# Decay rate of an emitter near a metal surface

## 1. Premises and conventions

- Time factor $e^{-i\omega t}$; absorption means a positive imaginary part of the permittivity. SI units.
- The emitter is a point dipole with real transition moment $\mathbf p$ at the origin. It lies in a lossless, non-magnetic medium with real relative permittivity $\varepsilon_1=n^2>0$, so $k=n\omega/c$.
- The half-space $z>h$ is a non-magnetic metal with local relative permittivity $\varepsilon_2$. Write $\varepsilon=\varepsilon_2/\varepsilon_1=\varepsilon'+i\varepsilon''$ with $\varepsilon''>0$.
- Coupling is weak and the field is initially in its vacuum state. Fermi's golden rule then gives the population decay rate
$$\Gamma=\frac{2}{\hbar}\,\mathrm{Im}\,[\mathbf p\cdot\mathbf E(0)],\tag{1}$$
where $\mathbf E$ is the field of a classical dipole of amplitude $\mathbf p$. Decay inside the emitter without coupling to this field is left out.

$\Gamma_0$ denotes the rate in the unbounded medium 1. Dimensionless variables:
$$s=\frac qk,\qquad s_z=\sqrt{1-s^2},\qquad s_m=\sqrt{\varepsilon-s^2},\qquad u=kh,$$
with $q$ the in-plane wavenumber. Both roots have non-negative imaginary part, and $s_z\ge0$ for $s\le1$.

## 2. Field of the dipole in plane waves

In the unbounded medium, away from the origin,
$$\mathbf E=\frac{1}{\varepsilon_0\varepsilon_1}\,(k^2+\nabla\nabla\cdot)\,\mathbf p\,\frac{e^{ikr}}{4\pi r}.$$
Insert Weyl's identity for $z>0$, with $\mathbf K=(\mathbf q,k_z)$ and $k_z=ks_z$:
$$\mathbf E=\frac{i}{8\pi^2\varepsilon_0\varepsilon_1}\int\frac{d^2q}{k_z}\,\big[k^2\mathbf p-\mathbf K(\mathbf K\cdot\mathbf p)\big]e^{i\mathbf K\cdot\mathbf r}.\tag{2}$$

**Free rate.** Take $\mathbf p\parallel z$. The $z$ component of the bracket is $(k^2-k_z^2)p=q^2p$. On the axis,
$$E_z=\frac{ik^3p}{4\pi\varepsilon_0\varepsilon_1}\int_0^\infty\frac{s^3}{s_z}e^{ikzs_z}ds.$$
For $s>1$ the integrand is imaginary, so that range gives a real field and drops out of (1). For $s<1$ put $t=s_z$, $s\,ds=-t\,dt$, and let $z\to0$:
$$\int_0^1(1-t^2)\,dt=\frac23\quad\Rightarrow\quad\Gamma_0=\frac{p^2k^3}{3\pi\hbar\varepsilon_0\varepsilon_1}.\tag{3}$$

## 3. Reflection

For a p wave let $r_p$ be the ratio of reflected to incident magnetic amplitude at the surface. Continuity of tangential $H$ and $E$ requires
$$1+r_p=t_p,\qquad s_z(1-r_p)=\frac{s_m}{\varepsilon}\,t_p,$$
and therefore
$$r_p=\frac{\varepsilon s_z-s_m}{\varepsilon s_z+s_m},\qquad r_s=\frac{s_z-s_m}{s_z+s_m}.\tag{4}$$
Here $r_s$ is the ratio of electric amplitudes for s waves, from the same two continuity conditions.

From $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon_1\mathbf E$, $E_z$ has the same ratio to $H$ for upward and downward waves. The component of $\mathbf E$ along $\mathbf q$ changes sign. Thus $E_z$ reflects with $+r_p$, and the in-plane p component with $-r_p$. The path to the surface and back adds $e^{2ius_z}$.

**Normal dipole.** The reflected field at the origin is the axial integral of section 2 with the factor $r_pe^{2ius_z}$ replacing $e^{ikzs_z}$. Divide its contribution to (1) by (3):
$$\boxed{\frac{\Gamma_\perp}{\Gamma_0}=1+\frac32\,\mathrm{Re}\int_0^\infty\frac{s^3}{s_z}\,r_p\,e^{2ius_z}\,ds}\tag{5}$$

**Parallel dipole.** Let $\varphi$ be the angle between $\mathbf p$ and $\mathbf q$. The bracket in (2) has s component $k^2p\sin\varphi$ and in-plane p component $(k^2-q^2)p\cos\varphi=k_z^2p\cos\varphi$. Project on $\mathbf p$; the integrals of $\sin^2\varphi$ and $\cos^2\varphi$ over the circle are both $\pi$. Hence
$$\frac{\Gamma_\parallel}{\Gamma_0}=1+\frac34\,\mathrm{Re}\int_0^\infty\frac{s}{s_z}\,\big[r_s-s_z^2r_p\big]e^{2ius_z}\,ds.\tag{6}$$
Without the surface, the same projection gives $\frac12\int_0^1(1+t^2)dt=\frac23$, so $\Gamma_0$ is the same for both orientations.

## 4. Three parts of the rate

Use $s_z=t$ for $s<1$ and $s_z=iv$ for $s>1$. In the second range $s\,ds=v\,dv$, so $s^3ds/s_z=-i(1+v^2)dv$. Equation (5) becomes
$$\frac{\Gamma_\perp}{\Gamma_0}=\underbrace{1+\frac32\int_0^1(1-t^2)\,\mathrm{Re}\big[r_pe^{2iut}\big]dt}_{\text{photon part}}+\underbrace{\frac32\int_0^\infty(1+v^2)\,\mathrm{Im}[r_p]\,e^{-2uv}dv}_{\text{evanescent part}}.\tag{7}$$

**Pole.** Put $a=-\varepsilon$ and $w=\sqrt{v^2+1+a}$, so that $s_m=iw$. Then
$$r_p=\frac{av+w}{av-w}.$$
First take the limit $\varepsilon''\to0^+$ with real $a>1$. The denominator vanishes where $a^2v^2=v^2+1+a$:
$$v_p=\frac1{\sqrt{a-1}},\qquad s_p^2=1+v_p^2=\frac{a}{a-1}=\frac{\varepsilon}{\varepsilon+1}.$$
This is the surface plasmon polariton (SPP). At the pole $w=av_p$. The numerator is $2av_p$ and the slope of the denominator is $a-v_p/w=a-1/a$, so the residue is
$$R=\frac{2a^2v_p}{a^2-1}.$$
Small loss gives $a$ a negative imaginary part and hence $v_p$ a positive one. Therefore $\mathrm{Im}\,(v-v_p)^{-1}\to\pi\delta(v-v_p)$. Elsewhere $r_p$ is real for $v>0$. The whole evanescent part becomes $\frac{3\pi}2(1+v_p^2)R\,e^{-2uv_p}$, or
$$\frac{\Gamma_{\rm SPP}}{\Gamma_0}=\frac{3\pi a^3}{(a-1)^{5/2}(a+1)}\,e^{-2u/\sqrt{a-1}}.\tag{8}$$

For finite loss with $\varepsilon'<-1$, define the SPP part as the real part of (8) at complex $a=-\varepsilon$, with principal roots. Define the **lossy-wave part** as the evanescent part minus the SPP part. It vanishes as $\varepsilon''\to0^+$ at fixed $u>0$.

For a parallel dipole the same change of variable in (6) gives the evanescent part
$$\frac34\int_0^\infty\mathrm{Im}\big[r_s+v^2r_p\big]e^{-2uv}dv.\tag{9}$$
In the lossless limit $r_s$ is real here, so the SPP part is (8) times $\frac12v_p^2/(1+v_p^2)=1/(2a)$.

## 5. Near field

Let $u\to0$ at fixed $\varepsilon$ with $\varepsilon''>0$. A zero of the denominator of $r_p$ would need $s_z^2=1/(\varepsilon+1)$, which is not real. So $r_p$ has no pole on either integration path. It is continuous there and tends to a finite limit for large $v$:
$$r_p\to\frac{a+1}{a-1}=\frac{\varepsilon-1}{\varepsilon+1}\equiv\beta .$$
Thus $r_p$ is bounded, and so is the photon part. In the evanescent part put $x=uv$:
$$\frac{3}{2u^3}\int_0^\infty(u^2+x^2)\,\mathrm{Im}[r_p(x/u)]\,e^{-2x}dx .$$
By dominated convergence the integral tends to $\mathrm{Im}\,\beta\int_0^\infty x^2e^{-2x}dx=\frac14\mathrm{Im}\,\beta$. The leading term is
$$\boxed{\frac{\Gamma_\perp}{\Gamma_0}\simeq\frac{3}{8k^3h^3}\,\mathrm{Im}\,\frac{\varepsilon-1}{\varepsilon+1},\qquad \mathrm{Im}\,\beta=\frac{2\varepsilon''}{|\varepsilon+1|^2}}\tag{10}$$

In (9) the bounded $r_s$ contributes at most of order $1/u$. The term $v^2r_p$ gives the integral just evaluated with prefactor $\frac34$, so **$\Gamma_\parallel$ tends to half of (10)**. Since (8) stays finite as $u\to0$, the $h^{-3}$ growth belongs to the lossy-wave part.

## 6. Two-dimensional absorber

Replace the metal by a sheet at $z=h$ with real sheet conductivity $\sigma>0$, independent of $q$, and medium 1 on both sides. Tangential $E$ is continuous; tangential $H$ jumps by the sheet current:
$$1-r_p=t_p,\qquad 1+r_p-t_p=2\xi s_z\,t_p,\qquad \xi=\frac{\sigma}{2n\varepsilon_0c}.$$
Hence $r_p=\xi s_z/(1+\xi s_z)$, and for $s_z=iv$
$$\mathrm{Im}\,r_p=\frac{\xi v}{1+\xi^2v^2}.$$
The exponential in (7) limits $v$ to the order of $1/u$. For $\xi\ll u\ll1$ therefore $\mathrm{Im}\,r_p\simeq\xi v$, and
$$\frac32\,\xi\int_0^\infty(v+v^3)e^{-2uv}dv=\frac32\,\xi\left(\frac1{4u^2}+\frac3{8u^4}\right).$$
The surface term of the photon part is of order $\xi$ and stays below this. To leading order
$$\frac{\Gamma_\perp}{\Gamma_0}-1\simeq\frac{9}{16}\,\frac{\xi}{(kh)^4}.\tag{11}$$
The additional power of $1/h$ comes from $\mathrm{Im}\,r_p\propto q$, where the half-space has a constant.

## 7. Illustration: InGaN quantum well under silver

Model: the dipole sits in the well plane, a distance $h$ below a silver layer treated as a half-space. Well and spacer share one refractive index. The vacuum wavelength is 520 nm. Assumed parameters are the index $n=$ 2.4 and a metal permittivity with real part $-$10 and imaginary part 0.8. The results are those of this model.

The ratio $\varepsilon$ then has real part −1.74 and imaginary part 0.139, so $\mathrm{Im}\,\beta=$ 0.495. Integrating (7), and (6) for the parallel dipole, gives these rates in units of $\Gamma_0$:

| $h$ (nm) | $kh$ | photon, ⊥ | SPP, ⊥ | lossy, ⊥ | total, ⊥ | near field (10), ⊥ | total, ∥ |
|---|---|---|---|---|---|---|---|
| 2 | 0.0580 | 0.325 | 31.6 | 982 | 1010 | 951 | 497 |
| 5 | 0.145 | 0.277 | 26.0 | 70.2 | 96.4 | 60.9 | 42.3 |
| 10 | 0.290 | 0.205 | 18.8 | 9.81 | 28.8 | 7.61 | 10.9 |

- At 2 nm the lossy-wave part exceeds the SPP part, and (10) supplies more than four fifths of the normal-dipole total.
- At 10 nm the order is reversed: the SPP part is 65% of the total, and (10) supplies less than half.

The change of order between the lossy-wave and SPP parts is shown for the normal dipole as a function of $h$, at a vacuum wavelength of 520 nm, with $n=$ 2.4 and a metal permittivity with real part $-$10 and imaginary part 0.8. The lossy-wave part falls much faster than the SPP part, and the two cross between 5 and 10 nm. The near-field term (10) lies close to the total at the smallest distances and drops increasingly below it as $h$ grows.

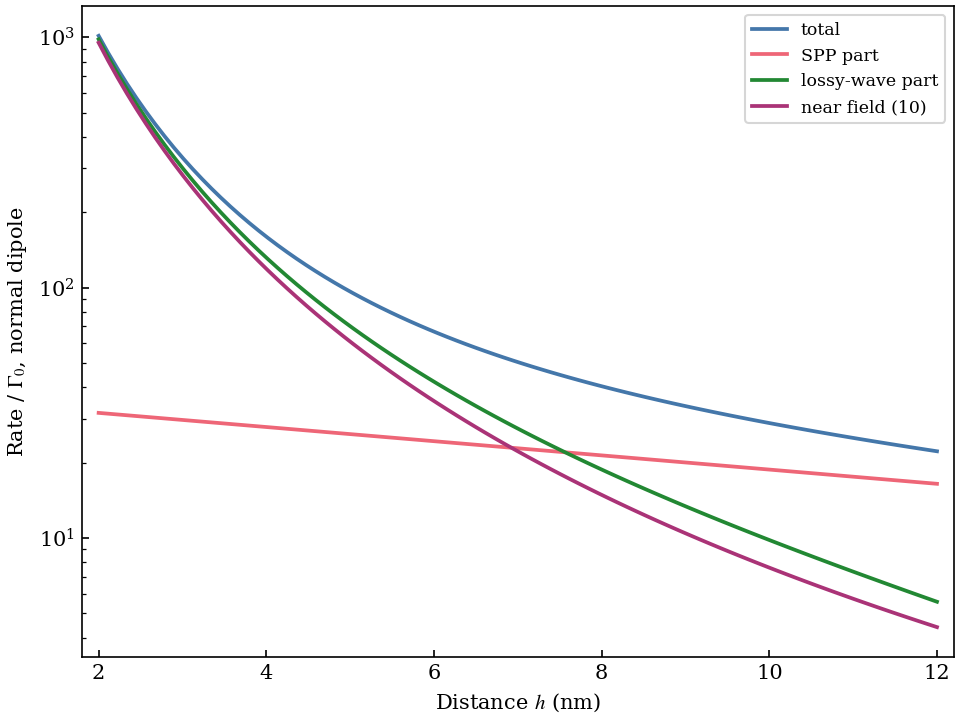

